# Lorentzian spectrum of a single gate-oxide trap: the mean current mistaken for noise

## Problem

A model nanoscale Si transistor with a HfO₂ gate stack contains one border trap, a defect in the oxide that exchanges an electron with the channel. At fixed bias and temperature the drain current is $I_0$ while the trap is empty and $I_0-\Delta I$ while it is filled. The mean capture time is $\tau_c$ = 1 ms and the mean emission time is $\tau_e$ = 1 ms. The current levels are assumed parameters of the model, $I_0$ = 1000 nA and $\Delta I$ = 20 nA, so the numerical results belong to this model.

Find the one-sided noise spectrum of the drain current and the root-mean-square (rms) noise current, first for arbitrary $\tau_c$ and $\tau_e$ and then for the values above. Find also the mean spectrum obtained from a record of length $T$ = 100 s.

## Premises and conventions

1. **Two levels.** The occupancy $n(t)$ is 0 for the empty trap and 1 for the filled trap. The current follows it without delay, $I(t)=I_0-\Delta I\,n(t)$, and the model has no other source of noise.
2. **Constant rates.** In a short interval $dt$ an empty trap captures with probability $dt/\tau_c$ and a filled trap emits with probability $dt/\tau_e$, independently of its earlier history. The dwell times are therefore exponentially distributed, with mean $\tau_c$ in the empty state and $\tau_e$ in the filled state.
3. **Stationarity.** Ensemble averages, written $\langle\dots\rangle$, do not depend on the choice of the time origin.
4. **Noise.** The noise is the departure of the current from its mean, $\xi(t)=I(t)-\bar I$ with $\bar I=\langle I\rangle$. The rms noise current is $\sigma=\langle\xi^2\rangle^{1/2}$.

Spectra are one-sided, and $f$ is the frequency in hertz. For a real stationary signal $x(t)$ of finite mean square, the Wiener–Khinchin theorem gives the spectrum and its area as

$$
S_x(f)=2\int_{-\infty}^{\infty}\langle x(0)\,x(t)\rangle\,e^{-2\pi i f t}\,dt ,
\qquad
\int_0^\infty S_x(f)\,df=\langle x^2\rangle . \tag{1}
$$

The factor 2 folds the negative frequencies onto $f\ge 0$. The Fourier transform of the constant 1 is the Dirac function $\delta(f)$. We take it as the limit of even peaks of unit area, so that half of its weight lies on the positive axis: $\int_0^\infty\delta(f)\,df=1/2$.

## 1. The wrong attempt

**This attempt is wrong. Its results (W5) and (W6) are not the noise spectrum and the rms noise current.**

Let $p$ be the probability that the trap is filled and $q=1-p$ the probability that it is empty. In the stationary state captures balance emissions, $q/\tau_c=p/\tau_e$. With $\gamma$ for the sum of the two rates,

$$
p=\frac{\tau_e}{\tau_c+\tau_e},\qquad
q=\frac{\tau_c}{\tau_c+\tau_e},\qquad
\gamma=\frac1{\tau_c}+\frac1{\tau_e}. \tag{W1}
$$

A trap that is filled at one instant is filled a time $|t|$ later with probability $p+q\,e^{-\gamma|t|}$. Hence

$$
\langle n(0)\,n(t)\rangle=p^2+pq\,e^{-\gamma|t|}. \tag{W2}
$$

Insert $I=I_0-\Delta I\,n$ and use $\bar I=I_0-p\,\Delta I$:

$$
\begin{aligned}
\langle I(0)\,I(t)\rangle
&=I_0^2-2pI_0\Delta I+\Delta I^2\left(p^2+pq\,e^{-\gamma|t|}\right)\\
&=\bar I^{\,2}+pq\,\Delta I^2e^{-\gamma|t|}.
\end{aligned} \tag{W3}
$$

The attempt now takes the transform of this correlation function to be the noise spectrum. The subscript w marks the wrong quantities:

$$
S_{\mathrm w}(f)=2\int_{-\infty}^{\infty}\langle I(0)\,I(t)\rangle\,e^{-2\pi i f t}\,dt
\qquad\text{(wrong)}. \tag{W4}
$$

The constant transforms into a delta function and the exponential into a Lorentzian:

$$
S_{\mathrm w}(f)=2\bar I^{\,2}\,\delta(f)+\frac{4pq\,\Delta I^2\,\gamma}{\gamma^2+(2\pi f)^2}
\qquad\text{(wrong)}. \tag{W5}
$$

The area under this spectrum is the value of (W3) at $t=0$. The attempt reports its square root as the rms noise:

$$
\sigma_{\mathrm w}=\sqrt{\bar I^{\,2}+pq\,\Delta I^2}
\qquad\text{(wrong)}. \tag{W6}
$$

For equal times $p=q=1/2$, so $\bar I$ = 990.00 nA. The wrong answer is a Lorentzian together with a line at zero frequency, and an rms noise current of 990.05 nA.

## 2. The symptom

**The reported noise is larger than the step that produces it.** A current confined to two levels 20 nA apart cannot depart from its mean by 990 nA. A bound that does not use the trap kinetics makes this quantitative. For any constant $a$, write $I-a=\xi+(\bar I-a)$, square and average. The cross term vanishes because $\langle\xi\rangle=0$, which leaves

$$
\langle (I-a)^2\rangle=\sigma^2+(\bar I-a)^2 . \tag{2}
$$

Choose $a=I_0-\Delta I/2$, midway between the levels. Then $|I-a|=\Delta I/2$ in both states, and the left side of (2) equals $\Delta I^2/4$. The last term of (2) cannot be negative, so

$$
\sigma\le\frac{\Delta I}{2}. \tag{3}
$$

The bound is 10 nA in the present model. The attempt exceeds it by a factor of 99.0.

Two further checks show which term is responsible.

**Switch the trap off.** For $\Delta I=0$ the current is the constant $I_0$, and its noise is zero by premise 4. The Lorentzian in (W5) does vanish, but the term $2I_0^2\,\delta(f)$ remains, and (W6) gives $\sigma_{\mathrm w}=I_0$. The attempt assigns noise to a current that does not fluctuate.

**Add a constant current.** A noiseless parallel current $I_b$ raises $I(t)$ and $\bar I$ by the same amount and leaves $\xi(t)$ unchanged. A noise spectrum must therefore be independent of $I_b$. The Lorentzian in (W5) passes this check, whereas the coefficient of the delta function changes from $2\bar I^{\,2}$ to $2(\bar I+I_b)^2$.

Both checks point to the line at zero frequency. It comes from the part of (W3) that does not decay as $|t|\to\infty$.

## 3. The faulty line

**The faulty line is (W4).** Lines (W1) to (W3) are correct, as Section 4 confirms, and (W5) and (W6) follow from (W4) without a further mistake.

Line (W4) applies the theorem (1) to the signal $x=I$, although premise 4 defines the noise as $x=\xi$. To see what separates the two, insert $I=\bar I+\xi$ into the correlation function. The two terms linear in $\xi$ average to zero, so

$$
\langle I(0)\,I(t)\rangle=\bar I^{\,2}+C(t),
\qquad
C(t)=\langle\xi(0)\,\xi(t)\rangle . \tag{4}
$$

The function $C(t)$ is the autocovariance of the current. Transforming (4) by (1) gives

$$
S_I(f)=2\bar I^{\,2}\,\delta(f)+S_\xi(f). \tag{5}
$$

The attempt has thus calculated $S_I$, the spectrum of the total current. Its area is the mean square $\bar I^{\,2}+\sigma^2$, which includes the square of the steady drain current. The noise spectrum is $S_\xi$, written $S$ from here on, and its area is the variance $\sigma^2$. The line that must replace (W4) is

$$
S(f)=2\int_{-\infty}^{\infty}\left[\langle I(0)\,I(t)\rangle-\bar I^{\,2}\right]e^{-2\pi i f t}\,dt . \tag{6}
$$

## 4. The mended derivation

### Step 1. Relaxation of the occupancy

Let $P(t)$ be the probability that the trap is filled at time $t\ge0$, given its state at time zero. By premise 2, capture adds to $P$ at the rate $(1-P)/\tau_c$ and emission removes from it at the rate $P/\tau_e$:

$$
\frac{dP}{dt}=\frac{1-P}{\tau_c}-\frac{P}{\tau_e}=-\gamma\,(P-p). \tag{7}
$$

Here $\gamma=1/\tau_c+1/\tau_e$ and $p=1/(\gamma\tau_c)=\tau_e/(\tau_c+\tau_e)$, in agreement with (W1). The solution is

$$
P(t)=p+\left[P(0)-p\right]e^{-\gamma t}. \tag{8}
$$

Any initial state relaxes to the stationary occupancy $p$, at the sum of the capture and emission rates.

### Step 2. Mean and variance

Since $n$ is 0 or 1, we have $n^2=n$, and so $\langle n^2\rangle=\langle n\rangle=p$. The variance of $n$ is $p-p^2=pq$. For the current this gives

$$
\bar I=I_0-p\,\Delta I,\qquad
\xi=-\Delta I\,(n-p), \tag{9}
$$

$$
\sigma^2=pq\,\Delta I^2=\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}\,\Delta I^2 . \tag{10}
$$

The level $I_0$ has dropped out of $\xi$, so it cannot appear in the noise spectrum.

### Step 3. Autocovariance

The product $n(0)\,n(t)$ equals 1 if the trap is filled at both times and 0 otherwise. Its average is the probability $p$ of being filled at time zero, multiplied by (8) with $P(0)=1$:

$$
\langle n(0)\,n(t)\rangle=p\left(p+q\,e^{-\gamma t}\right),\qquad t\ge0 .
$$

By stationarity the correlation function is even in $t$, which establishes (W2) and with it (W3). From (9),

$$
C(t)=\Delta I^2\left[\langle n(0)\,n(t)\rangle-p^2\right]=\sigma^2e^{-\gamma|t|}. \tag{11}
$$

This function decays to zero and is absolutely integrable. Its transform is therefore bounded and continuous, and it contains no delta function.

### Step 4. Transform

Because $C(t)$ is even, (6) becomes a cosine integral over positive times:

$$
\begin{aligned}
S(f)&=4\sigma^2\int_0^\infty e^{-\gamma t}\cos(2\pi f t)\,dt\\
&=4\sigma^2\,\mathrm{Re}\,\frac{1}{\gamma+2\pi i f}
=\frac{4\sigma^2\gamma}{\gamma^2+(2\pi f)^2}.
\end{aligned} \tag{12}
$$

With $\gamma=(\tau_c+\tau_e)/(\tau_c\tau_e)$, equation (10) gives $\sigma^2\gamma=\Delta I^2/(\tau_c+\tau_e)$. Under premises 1 to 4 the one-sided noise spectrum is therefore

$$
\boxed{\,S(f)=\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\left[\left(\dfrac1{\tau_c}+\dfrac1{\tau_e}\right)^2+(2\pi f)^2\right]}\,} \tag{13}
$$

This is a Lorentzian, with a plateau $S(0)$ and a corner frequency $f_c$ at which it has fallen to half of the plateau:

$$
S(f)=\frac{S(0)}{1+(f/f_c)^2},\qquad
S(0)=\frac{4\sigma^2}{\gamma},\qquad
f_c=\frac{\gamma}{2\pi}. \tag{14}
$$

For $f\gg f_c$ it falls as $1/f^2$. It is unchanged when $\tau_c$ and $\tau_e$ are interchanged.

### Step 5. Checks

The area of (14) up to a frequency $f_1$ is

$$
\int_0^{f_1}S(f)\,df=S(0)\,f_c\arctan\frac{f_1}{f_c}
=\frac{2\sigma^2}{\pi}\arctan\frac{f_1}{f_c}. \tag{15}
$$

As $f_1\to\infty$ it tends to $\sigma^2$, as (1) requires, and half of the variance lies below the corner frequency.

The mended result also passes the three checks of Section 2. Since $pq=1/4-(p-1/2)^2\le1/4$, the variance (10) obeys the bound (3), and it reaches the bound for equal times. The spectrum (13) vanishes for $\Delta I=0$. It contains neither $I_0$ nor $\bar I$, so an added constant current leaves it unchanged.

### Step 6. Equal capture and emission times

For $\tau_c=\tau_e=\tau$ we have $\gamma=2/\tau$, and

$$
S(f)=\frac{\Delta I^2\,\tau/2}{1+(\pi f\tau)^2},\qquad
f_c=\frac1{\pi\tau},\qquad
\sigma=\frac{\Delta I}{2}. \tag{16}
$$

The model transistor has a correlation time $1/\gamma$ = 0.500 ms, a corner frequency $f_c$ = 318 Hz and a plateau $S(0)$ = 0.200 nA²/Hz. Its rms noise current is $\sigma$ = 10 nA, or 1.01 % of the mean drain current.

## 5. The size of the error

### In the total noise

By (5), the wrong and the correct spectrum agree at every $f>0$. The whole error is the line at zero frequency, whose area on $f\ge0$ is $\bar I^{\,2}$. The ratio of the reported variance to the true variance is

$$
\frac{\sigma_{\mathrm w}^2}{\sigma^2}=1+\frac{(I_0-p\,\Delta I)^2}{pq\,\Delta I^2}. \tag{17}
$$

For equal times this becomes $1+(2I_0/\Delta I-1)^2$. The error then depends on the ratio of the current to the step and is independent of $\tau$. It grows without limit as the step shrinks at fixed $I_0$.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Area of the line at $f=0$ (nA²) | 9.8010 × 10⁵ | 0 |
| Area of the Lorentzian (nA²) | 100 | 100 |
| Total area (nA²) | 9.8020 × 10⁵ | 100 |
| Rms noise current (nA) | 990.05 | 10.00 |
| Step inferred as twice the rms noise (nA) | 1980.1 | 20.0 |

The variance is too large by a factor of 9802 and the rms noise by a factor of 99.0. The spurious line holds 99.99 % of the reported area. The step inferred from that area exceeds $I_0$ itself.

Measuring the current from one of its two levels does not remove the error. By (2), subtracting a constant $a$ leaves an excess area $(\bar I-a)^2$, which is positive for every $a\ne\bar I$. If $a$ is the lower level, the signal switches between 0 and $\Delta I$, and $\bar I-a=q\,\Delta I$. The ratio of the areas is then $1+q/p=1+\tau_c/\tau_e$. For equal times the variance is still too large by a factor of 2, and the rms noise by $\sqrt2$.

### In a record of finite length

For a record that runs from $0$ to $T$, with all times weighted equally, define the mean one-sided periodogram of a signal $x$ as

$$
G_x(f)=\frac2T\left\langle\left|\int_0^T x(t)\,e^{-2\pi i f t}\,dt\right|^2\right\rangle . \tag{18}
$$

Insert $I=\bar I+\xi$. The cross terms again vanish on averaging, and the constant contributes an integral of modulus $\bar I\,|\sin(\pi fT)/(\pi f)|$. Hence

$$
G_I(f)=D(f)+G_\xi(f),\qquad
D(f)=2\bar I^{\,2}\,T\left[\frac{\sin(\pi fT)}{\pi fT}\right]^2 . \tag{19}
$$

**The noise term.** Written out, $G_\xi$ is a double integral of the autocovariance over two times in the record. Pairs of times separated by a lag $t$ occupy a length $T-|t|$, so

$$
G_\xi(f)=4\int_0^T\left(1-\frac tT\right)C(t)\cos(2\pi ft)\,dt . \tag{20}
$$

Compared with (12), this integral lacks a fraction $t/T$ of the integrand for $t<T$ and all of it for $t>T$. In both ranges the missing fraction is at most $t/T$. Therefore

$$
\left|G_\xi(f)-S(f)\right|\le\frac{4\sigma^2}{T}\int_0^\infty t\,e^{-\gamma t}\,dt=\frac{S(0)}{\gamma T}. \tag{21}
$$

For $T$ = 100 s the mean periodogram of the noise thus equals the Lorentzian (13) to within 1.00 × 10⁻⁶ nA²/Hz at every frequency.

**The term from the mean current.** The function $D(f)$ is a peak of height $2\bar I^{\,2}T$ with its first zero at $f=1/T$. Since $\int_0^\infty(\sin u/u)^2\,du=\pi/2$, its area on $f\ge0$ is $\bar I^{\,2}$ for every $T$. Its area above a fixed frequency $f_1>0$ is at most $2\bar I^{\,2}/(\pi^2f_1T)$, which tends to zero as $T\to\infty$. So $D(f)$ tends to the term $2\bar I^{\,2}\delta(f)$ of (W5), with the half-weight convention stated at the outset. A longer record narrows the peak but does not reduce the error in the total area.

At zero frequency the peak has the height $D(0)$ = 1.96 × 10⁸ nA²/Hz, which is 9.80 × 10⁸ times the true plateau. This height doubles when the record is doubled, whereas $G_\xi(0)$ approaches $S(0)$ by (21). Growth in proportion to $T$ is the form that the symptom takes in a finite record.

The peak also has side lobes. It vanishes at $f=k/T$ for $k=1,2,\dots$, but at the half-integer frequencies $f=(k+1/2)/T$, with $k=0,1,2,\dots$, the squared sine equals 1 and $D=2\bar I^{\,2}/(\pi^2f^2T)$. Division by (12) gives, at these frequencies,

$$
\frac{D(f)}{S(f)}=r\left(1+\frac{f_c^2}{f^2}\right),\qquad
r=\frac{2\bar I^{\,2}}{\sigma^2\gamma T}. \tag{22}
$$

For the model, $r$ = 0.0980. The table lists the two terms at five half-integer frequencies.

| $f$ (Hz) | Lorentzian $S$ (nA²/Hz) | Spurious term $D$ (nA²/Hz) | $D/S$ |
|---|---|---|---|
| 0.005 | 0.200 | 7.94 × 10⁷ | 3.97 × 10⁸ |
| 1.005 | 0.200 | 1970 | 9830 |
| 10.005 | 0.200 | 19.8 | 99.3 |
| 100.005 | 0.182 | 0.199 | 1.09 |
| 1000.005 | 0.0184 | 0.00199 | 0.108 |

Because $r<1$, the right side of (22) passes through 1, at

$$
f_\times=f_c\sqrt{\frac{r}{1-r}} , \tag{23}
$$

which is 105 Hz. At every half-integer frequency below $f_\times$ the contribution of the mean current exceeds the trap noise. Far above $f_c$ both terms of the table fall as $1/f^2$, and the excess tends to 9.80 % of the true spectrum.

The side lobes of the mean current rise above the plateau of the trap noise below $f_\times$, and they run parallel to the Lorentzian, beneath it, far above $f_c$. The figure shows $S(f)$ and the envelope $2\bar I^{\,2}/(\pi^2f^2T)$, which $D(f)$ touches at the half-integer frequencies, on logarithmic axes for $\tau_c=\tau_e$ = 1 ms, $I_0$ = 1000 nA, $\Delta I$ = 20 nA and $T$ = 100 s.

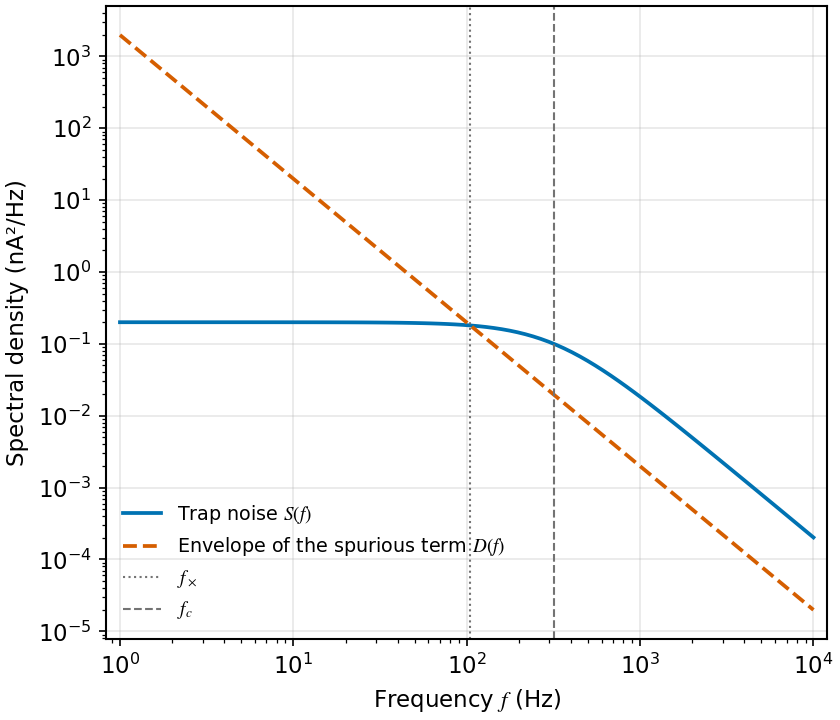

**Removing the error from a record.** At $f=k/T$ with $k\ge1$, a constant contributes nothing to the integral in (18). Subtracting the time average of the record therefore leaves the periodogram at these frequencies unchanged and sets its value at $f=0$ to zero. The values at $f=k/T$, $k\ge1$, have the ensemble mean $G_\xi(k/T)$, and this mean reproduces the Lorentzian (13) within the bound (21).